# Edge cooling and the radiative healing length: comments on one formula

**The formula.** A thin disc of radius $R$ and thickness $h$ is heated uniformly and held near the temperature $T_0$. An extra outward heat flux $q_e$ through its rim lowers the edge temperature by

$$\theta(R)=\frac{q_e\,l}{\kappa}\,\frac{I_0(R/l)}{I_1(R/l)},\qquad l=\sqrt{\frac{\kappa h}{8\varepsilon\sigma T_0^3}} .$$

**Conventions.**

- The state is steady and has axial symmetry. The conductivity $\kappa$ is constant.
- Both faces are opaque and grey, with the same constant emissivity $\varepsilon$. $\sigma$ is the Stefan–Boltzmann constant, and temperatures in formulas are absolute.
- $P$ is the power absorbed per unit disc area, half of it on each face. It includes radiation returned by the surroundings and does not depend on the local disc temperature.
- $T_0$ is defined by $P=2\varepsilon\sigma T_0^4$.
- The deficit is $\theta=T_0-T$, positive where the disc is colder than $T_0$.
- $q_e$ is the net power leaving per unit area of the cylindrical rim, uniform over the thickness. "Extra" means that the uniform state $T=T_0$ has $q_e=0$.
- $I_n$ and $K_n$ are the modified Bessel functions.

## Comment 1, on the factor 8

**Problem.** Derive the equation for $\theta(r)$ from the heat balance of a narrow ring, with one temperature through the thickness, and identify $l$.

**Solution.** The power conducted outward through the cylinder of radius $r$ is $Q(r)=-2\pi r h\kappa\,T'(r)$. The ring between $r$ and $r+dr$ absorbs $2\pi r\,dr\,P$ and radiates $2\pi r\,dr\,2\varepsilon\sigma T^4$. In the steady state the surplus leaves by conduction:

$$2\pi r\,(P-2\varepsilon\sigma T^4)=\frac{dQ}{dr}=-2\pi h\kappa\,(rT')' .$$

With $T=T_0-\theta$ and $P=2\varepsilon\sigma T_0^4$ this becomes

$$\kappa h\,\frac1r(r\theta')'=2\varepsilon\sigma\left[T_0^4-(T_0-\theta)^4\right].$$

The bracket is $4T_0^3\theta-6T_0^2\theta^2+\dots$. Keeping its first term gives

$$\frac1r(r\theta')'=\frac{\theta}{l^2},\qquad l^2=\frac{\kappa h}{8\varepsilon\sigma T_0^3}.$$

The 8 is a product: 2 for the faces and 4 for the derivative of the fourth power. If one face were perfectly insulated, the factor would be 4 and $l$ would be larger by $\sqrt2$.

## Comment 2, on the single temperature through the thickness

**Problem.** Let $z$ run from $-h/2$ to $h/2$. Find the radial decay constant $k$ without assuming that $\theta$ is independent of $z$, and compare it with $1/l$.

**Solution.** Inside the disc $\nabla^2\theta=0$. The heating and the rim flux are even in $z$, so the modes are

$$\theta=I_0(kr)\cos(kz).$$

The radial part of the Laplacian contributes $+k^2\theta$ and the axial part $-k^2\theta$.

At the upper face, conduction from inside supplies the net radiative loss:

$$\kappa\,\partial_z\theta=\varepsilon\sigma T^4-\frac P2\simeq-4\varepsilon\sigma T_0^3\,\theta .$$

Inserting the mode and using $4\varepsilon\sigma T_0^3/\kappa=h/(2l^2)$ gives

$$k\tan\frac{kh}{2}=\frac{h}{2l^2}.$$

For the smallest root, expand the tangent in $kh/2$:

$$k^2\left(1+\frac{k^2h^2}{12}+\dots\right)=\frac1{l^2}\quad\Rightarrow\quad kl=1-\frac{h^2}{24\,l^2}+\dots$$

The ring equation therefore gives the decay constant up to a relative correction of order $h^2/l^2$. The other positive roots have $kh/2>\pi$, because $x\tan x$ is negative for $\pi/2<x<\pi$. Their lengths $1/k$ are below $h/(2\pi)$, so they describe how the heat flow rearranges itself close to the rim.

## Comment 3, on the Bessel functions and the sign at the rim

**Problem.** Solve the ring equation for a disc without a hole and with rim flux $q_e$.

**Solution.** The general solution is $\theta=A\,I_0(r/l)+B\,K_0(r/l)$. The second term must be tested by the heat that it carries, $Q=2\pi r h\kappa\,\theta'$. Since $K_0'(x)=-K_1(x)$ and $xK_1(x)\to1$ as $x\to0$, it gives

$$Q\to-2\pi h\kappa B\qquad(r\to0).$$

This is a finite power exchanged at the central point. No such source or sink exists, so $B=0$.

At the rim the outward flux is $-\kappa T'=+\kappa\theta'$. With $I_0'=I_1$,

$$\frac{\kappa A}{l}\,I_1(R/l)=q_e ,\qquad \theta(r)=\frac{q_e l}{\kappa}\,\frac{I_0(r/l)}{I_1(R/l)} .$$

Setting $r=R$ gives the edge deficit. A positive $q_e$ gives a positive deficit, hence a cold edge.

## Comment 4, on where the lost power comes from

**Problem.** Show that the faces save exactly the power that the rim loses in the linearised model, and find the area-averaged deficit.

**Solution.** Relative to the uniform state, the two faces together radiate less by $8\varepsilon\sigma T_0^3\theta=\kappa h\theta/l^2$ per unit disc area. From $(xI_1)'=xI_0$ follows

$$\int_0^R r\,I_0(r/l)\,dr=lR\,I_1(R/l).$$

The total saving is then

$$\frac{\kappa h}{l^2}\int_0^R\theta\,2\pi r\,dr=\frac{\kappa h}{l^2}\cdot\frac{q_el}{\kappa I_1(R/l)}\cdot2\pi lR\,I_1(R/l)=2\pi Rh\,q_e ,$$

which is the rim loss. Division by $\pi R^2\,\kappa h/l^2$ gives the mean deficit

$$\langle\theta\rangle=\frac{2q_el^2}{\kappa R}=\frac{q_eh}{4\varepsilon\sigma T_0^3R}.$$

At fixed $q_e$ the conductivity cancels from the mean. It determines how the deficit is distributed over the disc.

## Comment 5, on "decays inward over $l$"

**Problem.** Find the local decay length of $\theta$, and the wide-disc and narrow-disc limits of the edge deficit.

**Solution.** The local decay length is

$$\frac{\theta}{\theta'}=l\,\frac{I_0(r/l)}{I_1(r/l)} .$$

It exceeds $l$ at every radius, since

$$I_0(x)-I_1(x)=\frac1\pi\int_0^\pi e^{x\cos t}(1-\cos t)\,dt>0 .$$

For large $x$ the asymptotic series of the two functions give

$$\frac{I_0(x)}{I_1(x)}=\frac{1+\frac1{8x}+\dots}{1-\frac3{8x}+\dots}=1+\frac1{2x}+\dots$$

Thus for $R\gg l$ the edge deficit tends to $q_el/\kappa$. Where $r\gg l$ also holds, the profile is

$$\frac{\theta(r)}{\theta(R)}\simeq\sqrt{\frac Rr}\;e^{-(R-r)/l}.$$

The exponential with length $l$ belongs to this regime. The square root expresses the convergence of the circular geometry.

For $R\ll l$, $I_0(x)/I_1(x)\to2/x$, and the edge deficit tends to $2q_el^2/(\kappa R)$. This equals the mean deficit of Comment 4, so the narrow disc cools as a whole and has no separate cold edge.

## Comment 6, on a rim that sets its own flux

**Problem.** The rim has the emissivity of the faces and absorbs no radiation. Find $\theta(R)$ when the rim emission responds to the edge temperature to first order.

**Solution.** Write $\rho=I_0(R/l)/I_1(R/l)$. The rim flux is

$$q_e=\varepsilon\sigma(T_0-\theta_R)^4\simeq\varepsilon\sigma T_0^3(T_0-4\theta_R),\qquad \theta_R=\theta(R).$$

The definition of $l$ gives $\varepsilon\sigma T_0^3=\kappa h/(8l^2)$. Inserting the flux into $\theta_R=\rho\,q_el/\kappa$ yields

$$\theta_R=\frac{\rho h}{8l}(T_0-4\theta_R)\quad\Rightarrow\quad \theta_R=\frac{\rho\,hT_0/(8l)}{1+\rho\,h/(2l)} .$$

The denominator is the feedback: a colder rim radiates less. For $R\gg l\gg h$ the result reduces to

$$\theta_R\simeq\frac{hT_0}{8l}=T_0\sqrt{\frac{\varepsilon\sigma T_0^3h}{8\kappa}} .$$

If the rim instead absorbed $\varepsilon\sigma T_0^4$ per unit area, as each face does, the uniform state would have $q_e=0$ and the cold edge would vanish.

## Comment 7, on the price of linearising the faces

**Problem.** For $R\gg l$, treat the edge as straight, keep the full fourth power in the face radiation, and find the relation between a given $q_e$ and the edge deficit.

**Solution.** Let $s$ be the distance inward from the edge. The ring equation without its curvature term is

$$\kappa h\,\frac{d^2\theta}{ds^2}=2\varepsilon\sigma\left[T_0^4-(T_0-\theta)^4\right].$$

Multiply by $d\theta/ds$ and integrate from the deep interior, where $\theta$ and its slope vanish. With $u=\theta/T_0$,

$$\frac{\kappa h}{2}\left(\frac{d\theta}{ds}\right)^2=2\varepsilon\sigma T_0^5\left(2u^2-2u^3+u^4-\frac{u^5}{5}\right).$$

Dividing by $\kappa h/2$ and using $l$ gives

$$\left(\frac{l}{T_0}\frac{d\theta}{ds}\right)^2=u^2\left(1-u+\frac{u^2}{2}-\frac{u^3}{10}\right).$$

At the edge $|d\theta/ds|=q_e/\kappa$. With $G=q_el/(\kappa T_0)$ the edge value $u_e$ obeys

$$G=u_e\sqrt{1-u_e+\frac{u_e^2}{2}-\frac{u_e^3}{10}},\qquad u_e=G+\frac{G^2}{2}+\dots$$

The linear formula gives $u_e=G$. For small positive $G$ it understates the deficit by the fraction $G/2$ to leading order, because a cooled face recovers less power than the tangent to $T^4$ predicts.

## Comment 8, on a thinned silicon wafer

**Problem.** A model silicon wafer has thickness 100 µm and radius 150 mm, and is held near 900 °C. Its conductivity at this temperature is assumed to be 25 W/(m K), and the emissivity of its faces and rim is assumed to be 0.7. The rim absorbs no radiation. Find the healing length, the edge deficit and the width of the rim band that is more than 1 K too cold. Repeat this for a thickness of 775 µm with the other parameters unchanged.

**Solution.** The absolute temperature is $T_0=$ (900 + 273.15) K $=$ 1173.15 K. Comment 1 gives

$$l=\sqrt{\frac{\kappa h}{8\varepsilon\sigma T_0^3}},$$

which is 2.21 mm for the thinned wafer. Hence $R/l=$ 67.9 and $\rho=$ 1.0074, so the wide-disc regime of Comment 5 applies at the rim.

Comment 6 gives an edge deficit of 6.54 K. The corresponding rim flux, $\varepsilon\sigma T_0^3(T_0-4\theta_R)$, is 73.5 kW/m².

The width $d$ of the cold band follows from the profile of Comment 3:

$$\frac{I_0\big((R-d)/l\big)}{I_0(R/l)}=\frac{\theta_{\rm tol}}{\theta_R},$$

where $\theta_{\rm tol}$ is the tolerated deficit of 1 K. Since $I_0$ increases with its argument, there is one such $d$. The straight-edge estimate $l\ln(\theta_R/\theta_{\rm tol})$ is 4.15 mm, and the Bessel profile gives 4.18 mm.

| Quantity | Thinned wafer | Thicker wafer |
|---|---|---|
| Thickness $h$ (µm) | 100 | 775 |
| Healing length $l$ (mm) | 2.21 | 6.15 |
| $R/l$ | 67.9 | 24.4 |
| Edge deficit $\theta_R$ (K) | 6.54 | 17.7 |
| Mean deficit $\langle\theta\rangle$ (K) | 0.191 | 1.42 |
| Width of cold band (mm) | 4.18 | 18.1 |

Two approximations can be checked for the thinned wafer. The thickness equation of Comment 2 gives $kl=$ 0.999915, so one temperature through the thickness suffices for the decay length at the figures printed. At the rim flux found above, the straight-edge relation of Comment 7 raises the deficit by 0.28 percent over its linear value.

In this model thinning makes the cold band both shallower and narrower. The leading edge deficit $hT_0/(8l)$ and the healing length both scale as $\sqrt h$: the thinner wafer conducts less heat along its plane, but its rim also has less area from which to radiate.

How deep is the cold band of each wafer, and how far does it reach inward? The plot shows the Bessel profile of $\theta$ against the distance $R-r$ from the rim for thicknesses of 100 µm and 775 µm, with $R=$ 150 mm, $T_0$ at 900 °C, $\kappa=$ 25 W/(m K) and $\varepsilon=$ 0.7 held fixed. The curve of the thinned wafer starts lower at the rim and crosses the tolerated deficit of 1 K much closer to it.

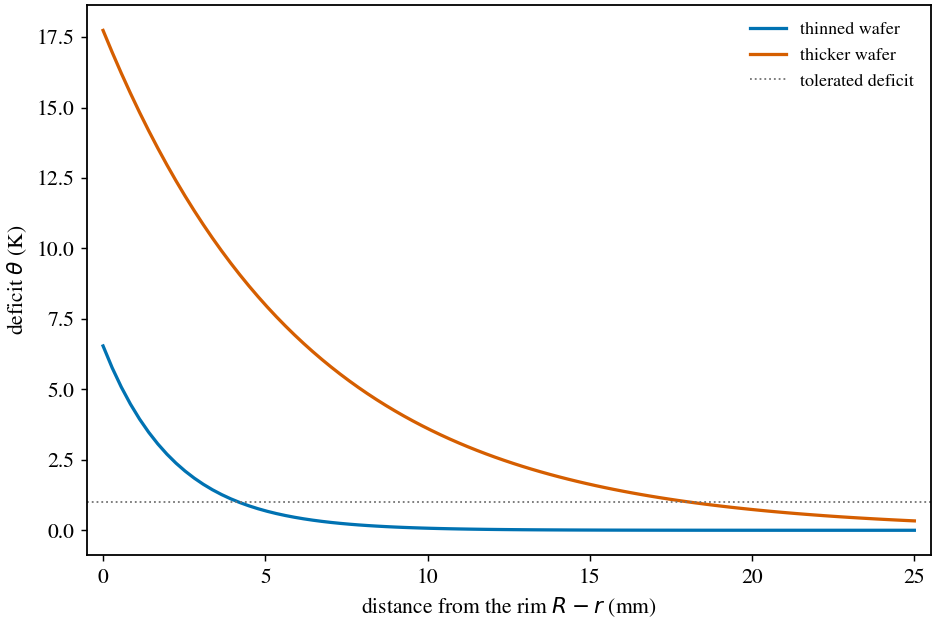

